# Low-energy electron scattering with a polarisation tail

**Problem.** A slow electron of wave number $k$ is scattered elastically by a gas atom of static polarisability $\alpha$ and scattering length $A$. Derive the total and momentum-transfer cross sections through first order in $k$. Show how the sign of $A$ fixes their initial trend, and evaluate them for a model process gas.

## 1. Premises and conventions

Atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, the polarisability is in $a_0^3$, and energies are in hartrees $E_h$, so that the electron energy is $E=k^2/2$. Order symbols refer to $k\to0$ at fixed potential unless they contain $r$, in which case they refer to large $r$. A prime means $d/dr$.

**P1.** The atom is a fixed, spherically symmetric centre. The electron is non-relativistic and moves in a real, local, energy-independent potential $V(r)$. We define $U$ by $V=U/2$.

**P2.** Beyond a radius $R$ the potential is the energy of the induced dipole. The electron produces a field $\mathcal E=1/r^2$ at the atom, and raising the field from zero gives the energy $-\alpha\mathcal E^2/2$. Hence, with $\alpha>0$,

$$V=-\frac{\alpha}{2r^4},\qquad U=-\frac{\alpha}{r^4}\qquad(r\ge R).$$

**P3.** Inside $R$ the potential is arbitrary, provided that $M=\int_0^\infty r|U|\,dr$ is finite.

**P4.** In each partial wave, the zero-energy solution that is regular at the origin grows as $r^{l+1}$ at large $r$. For $l=0$ this means that $A$ is finite, and for $l\ge1$ that there is no bound state at zero energy.

The reduced radial function $u$ of angular momentum $l$ is the regular solution of

$$u''+\left[k^2-\frac{l(l+1)}{r^2}-U\right]u=0. \tag{1}$$

Its form $u\propto\sin(kr-l\pi/2+\delta_l)$ at large $r$ defines the phase shift, which we take in the range $|\delta_l|\le\pi/2$.

With $x=kr$, the free solutions are $f=xj_l(x)$ and $g=xy_l(x)$, where $j_l$ and $y_l$ are the spherical Bessel functions. Their Wronskian is $fg'-gf'=k$. At large $x$ they approach $\sin(x-l\pi/2)$ and $-\cos(x-l\pi/2)$. At small $x$, with $(-1)!!=1$,

$$f=\frac{x^{l+1}}{(2l+1)!!}\left[1+O(x^2)\right],\qquad g=-\frac{(2l-1)!!}{x^{l}}\left[1+O(x^2)\right]. \tag{2}$$

## 2. Cross sections in terms of phase shifts

The partial-wave expansion of the scattering amplitude is

$$\mathcal F(\theta)=\frac1k\sum_{l\ge0}(2l+1)\,e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta).$$

The total elastic cross section is $\sigma_t=\int|\mathcal F|^2d\Omega$. Deflection through $\theta$ removes the fraction $1-\cos\theta$ of the momentum along the incident direction, so the momentum-transfer cross section is defined as $\sigma_m=\int(1-\cos\theta)|\mathcal F|^2d\Omega$.

Orthogonality of the Legendre polynomials gives

$$\sigma_t=\frac{4\pi}{k^2}\sum_{l\ge0}(2l+1)\sin^2\delta_l. \tag{3}$$

The recurrence $(2l+1)\mu P_l=(l+1)P_{l+1}+lP_{l-1}$, with $\mu=\cos\theta$, couples neighbouring waves:

$$\int\cos\theta\,|\mathcal F|^2d\Omega=\frac{8\pi}{k^2}\sum_{l\ge0}(l+1)\sin\delta_l\sin\delta_{l+1}\cos(\delta_l-\delta_{l+1}).$$

Rewrite the sum in (3) as $\sum(l+1)(\sin^2\delta_l+\sin^2\delta_{l+1})$ and subtract. The identity $\sin^2\xi+\sin^2\eta-2\sin\xi\sin\eta\cos(\xi-\eta)=\sin^2(\xi-\eta)$ then gives

$$\sigma_m=\frac{4\pi}{k^2}\sum_{l\ge0}(l+1)\sin^2(\delta_l-\delta_{l+1}). \tag{4}$$

We therefore need $\delta_0$ and $\delta_1$ through order $k^2$, and a bound on the rest of each sum.

## 3. Zero-energy solutions and the scattering length

Put $\beta=\sqrt\alpha$. For $k=0$ and $r\ge R$, writing $u=\sqrt r\,w(\beta/r)$ turns (1) into Bessel's equation of order $l+\tfrac12$ for $w$. The solutions $\sqrt r\,J_{-l-1/2}(\beta/r)$ and $\sqrt r\,J_{l+1/2}(\beta/r)$ behave at large $r$ as $r^{l+1}$ and $r^{-l}$. By P4 the regular solution contains the first of them. Its logarithmic derivative $\Lambda_0=ru'/u$ therefore tends to $l+1$ as $r\to\infty$.

For $l=0$ the two solutions are proportional to $r\cos(\beta/r)$ and $r\sin(\beta/r)$. The scattering length is defined by their ratio in the regular solution:

$$u\propto r\cos\frac\beta r-\frac A\beta\,r\sin\frac\beta r=r-A+O(1/r). \tag{5}$$

It follows that the function $\bar b(r)=r-u/u'$ tends to $A$ as $r\to\infty$. Differentiating it and using $u''=Uu$ gives

$$\bar b'=-\frac{\alpha}{r^4}\,(r-\bar b)^2\qquad(r\ge R). \tag{6}$$

## 4. A first-order equation for the phase shift

For $k>0$ define $W_1=uf'-u'f$ and $W_2=ug'-u'g$. Equation (1) and the free equation give $W_1'=-Uuf$ and $W_2'=-Uug$. The Wronskian of $f$ and $g$ gives $fW_2-gW_1=ku$.

The ratio $t=W_1/W_2$ therefore satisfies $u=W_2(f-tg)/k$ and $t'=-Uu(f-tg)/W_2$. Eliminating $u$,

$$t'=-\frac Uk\,(f-tg)^2. \tag{7}$$

At large $r$ we have $u\propto f\cos\delta_l-g\sin\delta_l$, so that $t(\infty)=\tan\delta_l$.

We integrate (7) outwards from a fixed radius $\rho\ge R$. In terms of $\Lambda=ru'/u$, the ratio is $t=(rf'-\Lambda f)/(rg'-\Lambda g)$. Under P3 the regular solution on a finite interval is an analytic function of $k^2$ (Poincaré's theorem). Thus $\Lambda=\Lambda_0+O(k^2)$ at a radius where the zero-energy solution has no node. Inserting (2) gives the starting value

$$t(\rho)=\frac{l+1-\Lambda_0}{l+\Lambda_0}\,\frac{(k\rho)^{2l+1}}{(2l+1)!!\,(2l-1)!!}+O(k^{2l+3}). \tag{8}$$

## 5. A bound on the solution

Fix $l$ and put $h=x/(1+x)$. This function increases with $r$ and obeys $h\le kr$. By (2) and the boundedness of $f$ and $g$ at large $x$, there is a constant $C$, depending on $l$, such that

$$|f|\le Ch^{l+1},\qquad |g|\le Ch^{-l}.$$

Choose $\rho$ so large that $2C^2\alpha/\rho^2\le\tfrac14$ and that $|l+1-\Lambda_0|\le\tfrac14(l+\Lambda_0)$ for all $r\ge\rho$. The second condition can be met because $\Lambda_0\to l+1$. For small enough $k$, (8) then gives $|t|\le\tfrac12h^{2l+1}$ at $r=\rho$.

As long as $|t|\le h^{2l+1}$, we have $|f-tg|\le2Ch^{l+1}$, and (7) gives

$$0\le t'\le\frac{4C^2\alpha\,h^{2l+2}}{kr^4}\le\frac{4C^2\alpha\,h^{2l+1}}{r^3}. \tag{9}$$

Integrate from $\rho$ to $r$, replacing $h$ by its value at the upper limit:

$$|t|\le\left(\frac12+\frac{2C^2\alpha}{\rho^2}\right)h^{2l+1}\le\frac34\,h^{2l+1}.$$

By continuity $|t|$ cannot reach $h^{2l+1}$. Hence $|t|\le h^{2l+1}$ and (9) hold for all $r\ge\rho$.

## 6. The s wave

For $l=0$, $f=\sin x$ and $g=-\cos x$. Put $b=-t/k$, so that $b(\infty)=-\tan\delta_0/k$. Equation (7) becomes

$$b'=-\frac{\alpha}{r^4}\left(\frac{\sin x}{k}-b\cos x\right)^2. \tag{10}$$

Equation (8) gives $b(\rho)=\bar b(\rho)+O(k^2)$, and (9) gives $|b'|\le4C^2\alpha/r^2$. Thus $b$ is bounded on $r\ge\rho$, uniformly for small $k$. The function $\bar b$ is bounded there as well, since it is continuous and tends to $A$.

Subtract (6) from (10). The difference $\Delta=b-\bar b$ obeys

$$\Delta'=p\,\Delta+S,\qquad p=\frac{\alpha\,(2r-b-\bar b)}{r^4},$$

$$S=\frac{\alpha}{r^4}\left[\frac{x^2-\sin^2x}{k^2}-2b\,\frac{x-\sin x\cos x}{k}+b^2\sin^2x\right].$$

The integrating factor $Q(r)=\exp\int_r^\infty p\,dr$ is bounded and equals $1+O(r^{-2})$, because $p=O(r^{-3})$. The solution is

$$\Delta(\infty)=Q(\rho)\,\Delta(\rho)+\int_\rho^\infty QS\,dr.$$

The boundary term is $O(k^2)$. We take the three terms of $S$ in turn.

**First term.** With $Q$ replaced by 1 it contributes

$$\alpha k\int_{k\rho}^\infty\frac{x^2-\sin^2x}{x^4}\,dx.$$

The integrand lies between 0 and $\tfrac13$, so moving the lower limit to zero changes the contribution by $O(k^2)$. The same inequality bounds this term of $S$ by $\alpha k^2/3$, so the part containing $Q-1$ is also $O(k^2)$.

Integrate by parts three times; the boundary terms vanish at both ends. The third derivative of $x^2-\sin^2x$ is $4\sin2x$, and Dirichlet's integral gives

$$\int_0^\infty\frac{x^2-\sin^2x}{x^4}\,dx=\frac16\int_0^\infty\frac{4\sin2x}{x}\,dx=\frac\pi3.$$

**Second term.** Since $b$ and $Q$ are bounded, its contribution is at most a constant times

$$k^2\int_{k\rho}^\infty\frac{x-\sin x\cos x}{x^4}\,dx.$$

The integrand behaves as $2/(3x)$ at small $x$ and as $x^{-3}$ at large $x$. The contribution is therefore $O(k^2\ln k)$.

**Third term.** The inequality $\sin^2x\le k^2r^2$ bounds it by a constant times $k^2/r^2$, whose integral is $O(k^2)$.

Collecting the terms gives $b(\infty)=A+\pi\alpha k/3+O(k^2\ln k)$, that is,

$$\tan\delta_0=-Ak-\frac\pi3\,\alpha k^2+O(k^3\ln k). \tag{11}$$

Through order $k^2$, the potential inside $R$ enters $\delta_0$ by way of the single number $A$.

## 7. A fixed wave with $l\ge1$

Expand the square in (7):

$$t'=\frac{\alpha f^2}{kr^4}+\frac{\alpha\,(t^2g^2-2tfg)}{kr^4}.$$

By the bounds of Section 5, the second term is at most $3C^2\alpha|t|/r^3$ in magnitude. For $l\ge1$, (8) gives $t(\rho)=O(k^3)$. Also $h^{2l+2}\le(kr)^4$, so (9) gives $t'\le4C^2\alpha k^3$. Hence $|t|$ is at most a constant times $k^3r$, and the second term integrates to $O(k^3)$.

The first term integrates to $\alpha k^2\int_{k\rho}^\infty f^2x^{-4}dx$. By (2), moving the lower limit to zero changes this by $O(k^{2l+1})$, which is at most of order $k^3$. With $f^2=(\pi x/2)J_{l+1/2}^2(x)$, the Weber–Schafheitlin integral, convergent for $l\ge1$, gives

$$\int_0^\infty\frac{f^2}{x^4}\,dx=\frac\pi2\int_0^\infty\frac{J_{l+1/2}^2(x)}{x^3}\,dx=\frac\pi8\,\frac{\Gamma(l-\frac12)}{\Gamma(l+\frac52)}.$$

Reducing the ratio of gamma functions,

$$\tan\delta_l=\frac{\pi\alpha k^2}{(2l-1)(2l+1)(2l+3)}+O(k^3),\qquad l\ge1. \tag{12}$$

In particular $\tan\delta_1=\pi\alpha k^2/15+O(k^3)$.

## 8. A bound for all higher waves together

The constant in the remainder of (12) may depend on $l$, so the infinite sums need a separate estimate. Normalise $u$ to $f-g\tan\delta_l$ at large $r$. Equation (1) is then equivalent to

$$u(r)=f(kr)+\int_0^\infty G_l(r,s)\,U(s)\,u(s)\,ds,\qquad \tan\delta_l=-\frac1k\int_0^\infty fUu\,dr.$$

Here $G_l=f(kr_<)\,g(kr_>)/k$, where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$. The addition theorem for spherical waves gives

$$G_l=-\frac{rs}{2}\int_{-1}^1\frac{\cos kD}{D}\,P_l(\mu)\,d\mu,\qquad D^2=r^2+s^2-2rs\mu.$$

Since $D^2\ge2rs(1-\mu)$, we have, for every $k$,

$$|G_l|\le c_l\sqrt{rs},\qquad c_l=\frac12\int_{-1}^1\frac{|P_l(\mu)|}{\sqrt{2(1-\mu)}}\,d\mu.$$

Now $|P_l|\le1$, and $P_l(\mu)\to0$ as $l\to\infty$ for $|\mu|<1$. Dominated convergence gives $c_l\to0$. There is thus an $L\ge1$, independent of $k$, such that $c_lM\le\tfrac12$ for $l\ge L$.

The integral equation for $|U|^{1/2}u$ has a kernel of Hilbert–Schmidt norm at most $c_lM$. For $l\ge L$ its Neumann series converges, and the norm of $|U|^{1/2}u$ is at most twice that of $|U|^{1/2}f$. The Cauchy–Schwarz inequality then gives

$$|\tan\delta_l|\le\frac2k\int_0^\infty|U|f^2dr\le\frac{2\pi\alpha k^2}{(2l-1)(2l+1)(2l+3)}+\frac{2M(kR)^{2l+1}}{[(2l+1)!!]^2}.$$

The last step uses the integral of Section 7 outside $R$ and the bound $|f|\le x^{l+1}/(2l+1)!!$ inside. For $kR\le1$, both terms are at most a constant times $k^2/l^3$. Equation (12) covers the finitely many waves with $1\le l<L$. Hence, for small $k$, there is a constant $B$ independent of $k$ and $l$ with

$$|\delta_l|\le\frac{Bk^2}{l^3},\qquad l\ge1. \tag{13}$$

## 9. The cross sections

By (13), the terms with $l\ge1$ in the sums (3) and (4) are bounded by a constant times $k^4/l^5$. They add up to $O(k^4)$ and contribute $O(k^2)$ to either cross section. In the terms with $l=0$ the angles are $O(k)$, so an angle, its sine and its tangent differ by $O(k^3)$.

For $\sigma_t$, (11) gives

$$\frac{\sin^2\delta_0}{k^2}=\left(A+\frac\pi3\,\alpha k\right)^2+O(k^2\ln k).$$

For $\sigma_m$, (11) and (12) give

$$\delta_0-\delta_1=-Ak-\left(\frac\pi3+\frac\pi{15}\right)\alpha k^2+O(k^3\ln k)=-Ak-\frac{2\pi}5\,\alpha k^2+O(k^3\ln k).$$

Squaring, we obtain under P1–P4, as $k\to0$,

$$\boxed{\sigma_t=4\pi\left[A^2+\frac{2\pi}{3}\,\alpha Ak+O(k^2\ln k)\right]} \tag{14}$$

$$\boxed{\sigma_m=4\pi\left[A^2+\frac{4\pi}{5}\,\alpha Ak+O(k^2\ln k)\right]} \tag{15}$$

Both cross sections start from $\sigma_0=4\pi A^2$. Their initial slopes are

$$\left.\frac{d\sigma_t}{dk}\right|_{0}=\frac{8\pi^2}{3}\,\alpha A,\qquad \left.\frac{d\sigma_m}{dk}\right|_{0}=\frac{16\pi^2}{5}\,\alpha A.$$

Since $\alpha>0$, both slopes have the sign of $A$. **For negative $A$ both cross sections initially fall**, because the two leading terms of (11) then have opposite signs. For positive $A$ both initially rise, and for $A=0$ both slopes vanish. As $k=\sqrt{2E}$, the initial change for $A\ne0$ is proportional to $\sqrt E$.

For $A\neq0$ the slope of $\sigma_m$ is $6/5$ times that of $\sigma_t$, the extra fifth coming from the interference of the p wave with the s wave. The mean cosine of the scattering angle is

$$\langle\cos\theta\rangle=1-\frac{\sigma_m}{\sigma_t}=-\frac{2\pi}{15}\,\frac{\alpha k}{A}+O(k^2\ln k).$$

A negative scattering length therefore favours forward scattering at small $k$.

## 10. Numerical illustration

A model process gas stands for the argon in a reactor. Its assumed parameters are $\alpha$ = 11 $a_0^3$ and $A$ = −1.5 $a_0$, and the results below are those of the model. The gas is ideal, at a pressure $p_g$ = 10 Pa and a temperature $T_g$ = 300 K. The electrons have the energy $E$ = 1 meV.

The wave number is $k=\sqrt{2E/E_h}$ = 0.00857 in atomic units. The speed is $v=k\,a_0E_h/\hbar$ = 1.88 × 10⁴ m/s. Cross sections in atomic units are converted by multiplying by $a_0^2$, which gives $\sigma_0$ = 7.92 × 10⁻²⁰ m².

The first two terms of (14) and (15) give:

| Quantity | Value (m²) | Fall below $\sigma_0$ (%) |
|---|---|---|
| $\sigma_t$ | 6.88 × 10⁻²⁰ | 13.2 |
| $\sigma_m$ | 6.67 × 10⁻²⁰ | 15.8 |

The gas density is $n_g=p_g/(k_BT_g)$ = 2.41 × 10²¹ m⁻³. At this energy the momentum-transfer rate coefficient is $K_m=v\sigma_m$ = 1.25 × 10⁻¹⁵ m³/s. The momentum-transfer frequency is $\nu_m=n_gK_m$ = 3.02 × 10⁶ s⁻¹, against 3.59 × 10⁶ s⁻¹ for a constant cross section $\sigma_0$.

To evaluate the remainders, complete the model by assuming $U=0$ for $r<R$. The zero-energy s wave is then $u=r$ inside, and it joins smoothly to $r\cos(\beta/R-\beta/r)$ outside. Comparison with (5) gives $A=-\beta\tan(\beta/R)$, whose largest root is $R$ = 7.81 $a_0$. For this potential $M=\alpha/(2R^2)$ = 0.0902. Bargmann's inequality requires $M\ge2l+1$ for a state at zero energy, so P4 holds.

Numerical solution of (1) for this potential at the given energy yields $\delta_0$ = 0.0120 rad and $\delta_1$ = 1.64 × 10⁻⁴ rad. Insert these in (3) and (4), take the higher phase shifts from the leading term of (12), and sum through $l=5$. The results are $\sigma_t$ = 6.89 × 10⁻²⁰ m² and $\sigma_m$ = 6.70 × 10⁻²⁰ m². They agree with the two-term values to within one per cent and confirm the order $\sigma_m<\sigma_t<\sigma_0$ for the model at this energy.

How much does the sign of $A$ matter at such low energies? The figure shows the first two terms of (14) and (15) against $E$ at fixed $\alpha$ = 11 $a_0^3$, for the model value $A$ = −1.5 $a_0$ and for the opposite value $A$ = 1.5 $a_0$. All four curves start from the same $\sigma_0$ and leave it as $\sqrt E$, downwards for negative $A$ and upwards for positive $A$, with $\sigma_m$ changing $6/5$ times as much as $\sigma_t$.

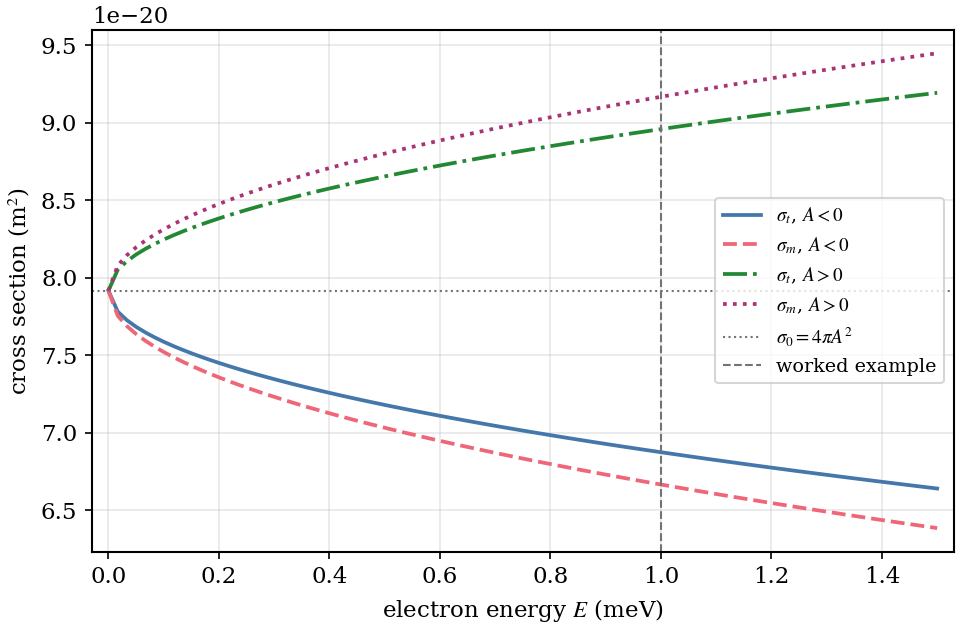

